# Appendix A. The force from the nonlinear core correction

## A.1 Premises and conventions

All formulas are in Hartree atomic units. The crystal has a primitive cell of volume $\Omega$, lattice vectors $\mathbf L$ and reciprocal lattice vectors $\mathbf G$, so that $e^{i\mathbf G\cdot\mathbf L}=1$. The atoms of the cell sit at $\mathbf R_I$, and energies are counted per cell. A change of $\mathbf R_I$ moves atom $I$ together with all its periodic images, at fixed lattice vectors and zero macroscopic electric field. The force on the atom is $\mathbf F_I=-dE/d\mathbf R_I$, where $E$ is the Born–Oppenheimer energy. The derivation rests on four premises.

1. **Valence states.** The valence electrons occupy orthonormal Kohn–Sham orbitals $\psi_m$, where $m$ collects band, wave vector and collinear spin $\sigma$. Their weights $w_m$, the products of occupation and Brillouin-zone weight, are fixed. The orbitals are expanded in a finite set of plane waves that does not depend on the $\mathbf R_I$. The pseudopotentials are norm-conserving, so the orthonormality condition contains no atomic positions.

2. **Self-consistency.** The orbitals solve the Kohn–Sham equations in this basis and are differentiable functions of the $\mathbf R_I$.

3. **Frozen core.** Atom $I$ carries a spherical core density $\rho_I(s)$, where $s$ is the distance from its nucleus. This density has finite range, is twice continuously differentiable in space, has no spin polarisation and moves rigidly with the nucleus.

4. **Exchange and correlation.** The energy $E_{xc}$ is the integral of a smooth function $e$ of the two spin densities and their gradients, with no explicit dependence on position. The spin densities are positive.

By premise 3 the core density of the crystal is

$$
n_c(\mathbf r)=\sum_I\sum_{\mathbf L}\rho_I\big(|\mathbf r-\mathbf R_I-\mathbf L|\big). \tag{A1}
$$

The valence density of spin $\sigma$ is $n_{v\sigma}=\sum_{m\in\sigma}w_m|\psi_m|^2$, and $n_v=n_{v\uparrow}+n_{v\downarrow}$. The nonlinear core correction consists in evaluating $E_{xc}$ on the sum of valence and core densities. An unpolarised core gives half of its density to each spin:

$$
E_{xc}=\int_\Omega e\big(n_\uparrow,n_\downarrow,\nabla n_\uparrow,\nabla n_\downarrow\big)\,d^3r,\qquad n_\sigma=n_{v\sigma}+\tfrac12 n_c . \tag{A2}
$$

A periodic variation $\delta n_\sigma$ changes the integrand by $(\partial e/\partial n_\sigma)\,\delta n_\sigma+(\partial e/\partial\nabla n_\sigma)\cdot\nabla\delta n_\sigma$. The second term is integrated by parts, and the contributions of opposite cell faces cancel by periodicity. Hence

$$
\delta E_{xc}=\sum_\sigma\int_\Omega V_\sigma\,\delta n_\sigma\,d^3r,\qquad
V_\sigma=\frac{\partial e}{\partial n_\sigma}-\nabla\cdot\frac{\partial e}{\partial\nabla n_\sigma}. \tag{A3}
$$

The potentials $V_\sigma$ are real and periodic, and they are evaluated at the total densities $n_\sigma$. Equation (A3) holds whether the variation comes from the valence electrons or from the core.

## A.2 Unscreening and the total energy

Let $v^{\rm scr}_{I,l}$ be the screened pseudopotential of angular momentum $l$ in a spherical, unpolarised reference atom with pseudo valence density $\rho^{v}_I$. The ionic pseudopotential is defined by removing the Hartree potential of the valence density and the exchange-correlation potential of valence and core together:

$$
v^{\rm ion}_{I,l}=v^{\rm scr}_{I,l}-v_H\big[\rho^v_I\big]-V_{xc}\big[\rho^v_I+\rho_I\big]. \tag{A4}
$$

Here $V_{xc}$ is the common value of the two potentials (A3) in the unpolarised atom. With this definition, screening $v^{\rm ion}_{I,l}$ by the Hartree potential and by the potential of the functional (A2) gives back $v^{\rm scr}_{I,l}$ in the reference configuration. The subtraction is made once, in the atom. The result is a fixed function attached to the nucleus, and the local and nonlocal parts built from it form the operator $\hat V_{ps}$ of the crystal.

The total energy is

$$
E=\sum_m w_m\big\langle\psi_m\big|-\tfrac12\nabla^2+\hat V_{ps}\big|\psi_m\big\rangle+E_H[n_v]+E_{xc}+E_{\rm ion}. \tag{A5}
$$

The term $E_{\rm ion}$ is the Ewald energy of the ionic point charges. The Hartree energy $E_H$ does not contain $n_c$, because (A4) leaves the electrostatic potential of the core inside $v^{\rm ion}_{I,l}$. At fixed orbitals the positions therefore enter (A5) in three places: in $\hat V_{ps}$, in $E_{\rm ion}$, and through $n_c$ in $E_{xc}$.

## A.3 Elimination of the orbital response

Let $\lambda$ be one Cartesian component of $\mathbf R_I$. The total derivative $dE/d\lambda$ is the sum of the explicit derivative at fixed orbitals and the change caused by the orbitals. At fixed core, $\delta n_\sigma=\delta n_{v\sigma}$. By (A3), varying (A5) with respect to $\psi_m^*$ then gives $w_m\hat H_\sigma\psi_m$, with

$$
\hat H_\sigma=-\tfrac12\nabla^2+\hat V_{ps}+v_H[n_v]+V_\sigma .
$$

The chain rule yields

$$
\frac{dE}{d\lambda}=\frac{\partial E}{\partial\lambda}\bigg|_{\psi}+\sum_m w_m\left(\Big\langle\frac{d\psi_m}{d\lambda}\Big|\hat H_\sigma\Big|\psi_m\Big\rangle+\text{c.c.}\right). \tag{A6}
$$

The basis does not move, so $d\psi_m/d\lambda$ lies in the space spanned by the same plane waves. Within that space $\hat H_\sigma\psi_m=\varepsilon_m\psi_m$ by premise 2, with real $\varepsilon_m$. Each bracket in (A6) thus equals

$$
\varepsilon_m\left(\Big\langle\frac{d\psi_m}{d\lambda}\Big|\psi_m\Big\rangle+\text{c.c.}\right)=\varepsilon_m\frac{d}{d\lambda}\langle\psi_m|\psi_m\rangle=0,
$$

since the norm is fixed. This is the Hellmann–Feynman theorem for the functional (A5). The three explicit dependences remain:

$$
\mathbf F_I=-\sum_m w_m\Big\langle\psi_m\Big|\frac{\partial\hat V_{ps}}{\partial\mathbf R_I}\Big|\psi_m\Big\rangle-\frac{\partial E_{\rm ion}}{\partial\mathbf R_I}+\mathbf F^{c}_I,\qquad
\mathbf F^{c}_I=-\frac{\partial E_{xc}}{\partial\mathbf R_I}\bigg|_{n_{v\sigma}} . \tag{A7}
$$

The last term, $\mathbf F^c_I$, is the force from the nonlinear core correction.

## A.4 The force in real space

At fixed valence densities, (A2) gives $\partial n_\sigma/\partial\mathbf R_I=\tfrac12\,\partial n_c/\partial\mathbf R_I$ for both spins. Inserting this variation in (A3) gives

$$
\mathbf F^c_I=-\int_\Omega V_{xc}(\mathbf r)\,\frac{\partial n_c(\mathbf r)}{\partial\mathbf R_I}\,d^3r,\qquad V_{xc}=\tfrac12\big(V_\uparrow+V_\downarrow\big). \tag{A8}
$$

An unpolarised core therefore couples to the mean of the two spin potentials, whatever the polarisation of the valence electrons.

In the derivative of (A1), the terms of atoms other than $I$ and its images drop out. In the term with lattice vector $\mathbf L$, substitute $\mathbf r\to\mathbf r+\mathbf L$. The potential is unchanged, and the shifted cells tile all space. The sum of cell integrals becomes one integral over a single core:

$$
\mathbf F^c_I=-\int V_{xc}(\mathbf r)\,\frac{\partial\rho_I(|\mathbf r-\mathbf R_I|)}{\partial\mathbf R_I}\,d^3r
=\int V_{xc}(\mathbf R_I+\mathbf s)\,\rho_I'(s)\,\frac{\mathbf s}{s}\,d^3s . \tag{A9}
$$

The second form uses $\mathbf s=\mathbf r-\mathbf R_I$ and $\partial s/\partial\mathbf R_I=-\mathbf s/s$, and the prime denotes $d/ds$. Where $V_{xc}$ is differentiable, an integration by parts, with no surface term because the core has finite range, gives

$$
\mathbf F^c_I=-\int\rho_I(s)\,\nabla V_{xc}(\mathbf R_I+\mathbf s)\,d^3s .
$$

Each element of the core is thus pushed towards lower exchange-correlation potential.

## A.5 The force in reciprocal space

For a periodic function $g$, the cell-averaged Fourier coefficients are defined by

$$
g(\mathbf G)=\frac1\Omega\int_\Omega g(\mathbf r)\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r,\qquad g(\mathbf r)=\sum_{\mathbf G}g(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r}.
$$

For real $g$ they obey $g(-\mathbf G)=g(\mathbf G)^*$. The atomic form factor of the core is defined without a factor $1/\Omega$:

$$
f_I(G)=\int\rho_I(s)\,e^{-i\mathbf G\cdot\mathbf s}\,d^3s=4\pi\int_0^\infty s^2\rho_I(s)\,\frac{\sin Gs}{Gs}\,ds . \tag{A10}
$$

The second form follows because the average of $e^{-i\mathbf G\cdot\mathbf s}$ over directions is $\sin(Gs)/(Gs)$, with $G=|\mathbf G|$. The form factor is real, and $f_I(0)$ is the number of electrons in the core.

Transforming (A1) and joining the cells into all space as in Section A.4 gives

$$
n_c(\mathbf G)=\frac1\Omega\sum_I f_I(G)\,e^{-i\mathbf G\cdot\mathbf R_I},\qquad
\frac{\partial n_c(\mathbf G)}{\partial\mathbf R_I}=-\frac{i\mathbf G}{\Omega}\,f_I(G)\,e^{-i\mathbf G\cdot\mathbf R_I}. \tag{A11}
$$

The derivative acts on the phase factor alone, since the core is frozen and the cell is fixed. Both factors in the integrand of (A8) are real, continuous and periodic, so Parseval's theorem applies in the form

$$
\int_\Omega V_{xc}(\mathbf r)\,g(\mathbf r)\,d^3r=\Omega\sum_{\mathbf G}V_{xc}(\mathbf G)^*\,g(\mathbf G).
$$

Take $g=\partial n_c/\partial\mathbf R_I$. The factor $\Omega$ cancels the $1/\Omega$ in (A11), and the minus sign of (A8) cancels that of the derivative. The result is

$$
\boxed{\;\mathbf F^c_I=\sum_{\mathbf G}i\mathbf G\,f_I(G)\,e^{-i\mathbf G\cdot\mathbf R_I}\,V_{xc}(\mathbf G)^*\;} \tag{A12}
$$

It holds under premises 1 to 4, with $V_{xc}$ the spin mean of (A8), evaluated at the density of valence and core together.

To display the sum as a real quantity, put $z_{\mathbf G}=V_{xc}(\mathbf G)\,e^{i\mathbf G\cdot\mathbf R_I}$. The summand is $\mathbf G f_I\,iz_{\mathbf G}^*$, and $iz^*=\operatorname{Im}z+i\operatorname{Re}z$. Because $z_{-\mathbf G}=z_{\mathbf G}^*$, the product $\mathbf G\operatorname{Re}z_{\mathbf G}$ is odd in $\mathbf G$ and sums to zero. This leaves

$$
\mathbf F^c_I=\sum_{\mathbf G\ne0}\mathbf G\,f_I(G)\,\operatorname{Im}\!\big[V_{xc}(\mathbf G)\,e^{i\mathbf G\cdot\mathbf R_I}\big]. \tag{A13}
$$

## A.6 Consequences

**Constant shifts and symmetry.** The term $\mathbf G=0$ is absent from (A13), so a constant added to $V_{xc}$ does not change the force. If $V_{xc}$ is symmetric under inversion through $\mathbf R_I$, the integrand in the second form of (A9) is odd in $\mathbf s$, and $\mathbf F^c_I=0$.

**Finite grids.** Let $e$ be independent of the gradients, and let $E_{xc}$ be defined as the sum $(\Omega/N)\sum_j e$ over $N$ fixed points $\mathbf r_j$. Let the core density be the Fourier series with coefficients (A11), restricted to a fixed sphere of vectors $\mathbf G$, and let the spin densities stay positive on the grid. Differentiating the finite sum gives

$$
\mathbf F^c_I=\sum_{\mathbf G}i\mathbf G\,f_I(G)\,e^{-i\mathbf G\cdot\mathbf R_I}\left[\frac1N\sum_jV_{xc}(\mathbf r_j)\,e^{-i\mathbf G\cdot\mathbf r_j}\right]^* .
$$

Equation (A12) is therefore the negative derivative of the discretised energy as well, provided that it is summed over the same sphere and that $V_{xc}(\mathbf G)$ is the discrete transform on the same grid.

**Sum over atoms.** By premise 4, the integral (A2) is unchanged when both total spin densities are translated by a small vector $\mathbf d$. Putting $\delta n_\sigma=-\mathbf d\cdot\nabla n_\sigma$ in (A3) gives $\sum_\sigma\int_\Omega V_\sigma\nabla n_\sigma\,d^3r=0$. Equation (A1) gives $\sum_I\partial n_c/\partial\mathbf R_I=-\nabla n_c$. Combining these two relations with (A8),

$$
\sum_I\mathbf F^c_I=\int_\Omega V_{xc}\nabla n_c\,d^3r=-\sum_\sigma\int_\Omega V_\sigma\nabla n_{v\sigma}\,d^3r . \tag{A14}
$$

The core forces need not add up to zero. The full energy (A5) is invariant under a common translation of all atoms, so the other terms of (A7) add up to the negative of (A14). Forces computed without $\mathbf F^c_I$ from an energy that contains the core leave that amount as a net force on the cell.

## A.7 Illustration: the zone-centre optical mode of NaCl

In the rock-salt structure the Na sites form a face-centred cubic lattice through the origin, and the Cl sites are shifted from them by $a/2$ along a cube axis. The compiled lattice constant is $a$ = 5.64 Å (300 K, listed by Wikipedia), which gives $\Omega=a^3/4$ = 44.9 Å³.

In the zone-centre optical mode the two sublattices move against each other, with relative displacement $u$ along $z$. With the centre of mass at rest, the kinetic energy per cell is $\tfrac12\mu\dot u^2$, where $\mu$ is the reduced mass. At zero macroscopic field the harmonic energy is $\tfrac12\kappa_{\rm TO}u^2$, with $\kappa_{\rm TO}=\mu\omega_{\rm TO}^2$ and $\omega_{\rm TO}$ the transverse optical angular frequency. The masses 22.99 amu and 35.45 amu give $\mu$ = 13.95 amu. The compiled transverse wavenumber $\omega_{\rm TO}/2\pi c$ = 172.453 cm⁻¹ (arXiv:2311.05107) then gives $\kappa_{\rm TO}$ = 1.53 eV/Å².

**Model.** The core force is evaluated for an unpolarised model with local exchange and no correlation:

$$
e=-\frac34\Big(\frac3\pi\Big)^{1/3}n^{4/3},\qquad V_x=-\Big(\frac{3n}{\pi}\Big)^{1/3},\qquad K_x=\frac{dV_x}{dn}=-\frac13\Big(\frac3\pi\Big)^{1/3}n^{-2/3}.
$$

In place of premise 2, the valence density is prescribed and is attached rigidly to the Cl sublattice. In the frame of that sublattice it is

$$
n_v(\mathbf r)=\frac{Z_v}{\Omega}\big[1-A\cos qx\,\cos qy\,\cos qz\big],\qquad q=\frac{2\pi}{a}. \tag{A15}
$$

The assumed parameters are $Z_v$ = 8 electrons per cell and $A$ = 0.9. The density has its maxima on the Cl sites and its minima, 0.0178 Å⁻³, on the undisplaced Na sites. The model gives Cl no core density and gives Na the partial core

$$
\rho(s)=\rho_0\big(1-s^2/r_c^2\big)^4\quad(s<r_c),\qquad\rho(s)=0\quad(s\ge r_c).
$$

The assumed radius is $r_c$ = 1.0 Å and the assumed electron number is $f(0)$ = 1, so that (A10) fixes $\rho_0$ = 2.15 Å⁻³. Since $r_c<a/4$, neighbouring cores do not overlap. The forces and core stiffnesses below belong to this model.

**Force.** Put the Na nucleus at $u\hat{\mathbf z}$. The real-space form (A9) of the result reduces to an integral over one sphere:

$$
F^c_z(u)=\int_{s<r_c}V_x\big(n_v(\mathbf s+u\hat{\mathbf z})+\rho(s)\big)\,\rho'(s)\,\frac{s_z}{s}\,d^3s . \tag{A16}
$$

The valence density does not respond to $u$, so (A16) equals $-dE_{xc}/du$. The energy can also be computed directly. The cell integral of $e(n_v)$ is independent of $u$, and the core changes the integrand inside its sphere, so

$$
E_{xc}(u)=\text{const}+\int_{s<r_c}\Big[e\big(n_v(\mathbf s+u\hat{\mathbf z})+\rho(s)\big)-e\big(n_v(\mathbf s+u\hat{\mathbf z})\big)\Big]d^3s . \tag{A17}
$$

**Stiffness.** At $u=0$ the Na site is a centre of inversion and the force vanishes. To first order, $F^c_z=-\kappa_cu$. Differentiating (A16) under the integral sign produces the factor $K_x\,\partial_zn_v$. By cubic symmetry, $s_z\,\partial_zn_v$ may be replaced in the integral by $\tfrac13\,\mathbf s\cdot\nabla n_v=\tfrac13\,s\,\partial n_v/\partial s$. Hence

$$
\kappa_c=-\frac13\int_{s<r_c}K_x\big(n_v(\mathbf s)+\rho(s)\big)\,\rho'(s)\,\frac{\partial n_v}{\partial s}\,d^3s . \tag{A18}
$$

The sign follows from the three factors. The kernel $K_x$ is negative, and so is $\rho'$ for $0<s<r_c$. For $s<a/4$ each cosine in (A15) is positive and does not increase along a ray from the origin, so $\partial n_v/\partial s\ge0$. Thus $\kappa_c<0$: the core force points along the displacement, towards higher valence density.

**Values.** The integrals are evaluated by radial quadrature, combined with angular rules that integrate spherical harmonics through degree 7. Equation (A18) gives $\kappa_c$ = −1.75 eV/Å². The table compares the force (A16) with the central difference of the energy (A17), taken between $u-\delta$ and $u+\delta$ with $\delta$ = 0.001 Å, and with the linear term.

| $u$ (Å) | $F^c_z$ from (A16) (eV/Å) | $-\Delta E_{xc}/\Delta u$ from (A17) (eV/Å) | $-\kappa_cu$ (eV/Å) |
|---|---|---|---|
| 0.02 | 0.03509 | 0.03509 | 0.03510 |
| 0.05 | 0.08766 | 0.08766 | 0.08775 |
| 0.1 | 0.1748 | 0.1748 | 0.1755 |

The force and the energy difference agree within one part in a thousand at each displacement. This agreement rests on evaluating the potential at the total density. If the core is left out of the argument of $V_x$ in (A16), then $K_x(n_v)$ replaces $K_x(n_v+\rho)$ in (A18). Since $|K_x|$ falls with rising density, the magnitude of the stiffness grows: the integral becomes −6.16 eV/Å², which is 3.51 times $\kappa_c$.

The two stiffnesses nearly coincide for a weak core and draw apart as it gains electrons, as the logarithmic plot of their magnitudes against $f(0)$ shows for fixed $r_c$ = 1.0 Å, $Z_v$ = 8 and $A$ = 0.9. With the core left out of the kernel the integral is proportional to $f(0)$, whereas (A18) grows more slowly because the added density lowers $|K_x|$. The vertical line marks the assumed core, and the horizontal line marks $\kappa_{\rm TO}$ for comparison.

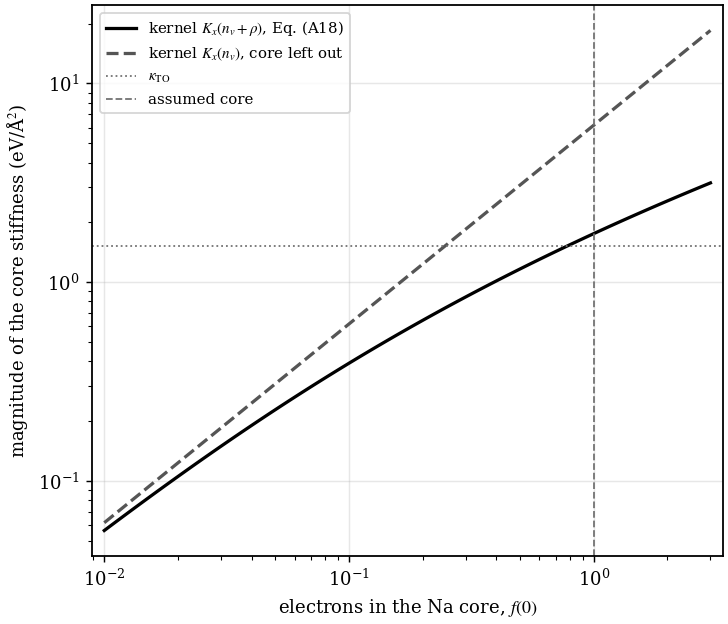

The model's core term has $|\kappa_c|/\kappa_{\rm TO}$ = 1.15, so it is of the same order as the whole stiffness that follows from the compiled frequency. In the model, a stiffness taken from the force on Na with $\mathbf F^c_I$ omitted would exceed the curvature of the energy by 1.75 eV/Å².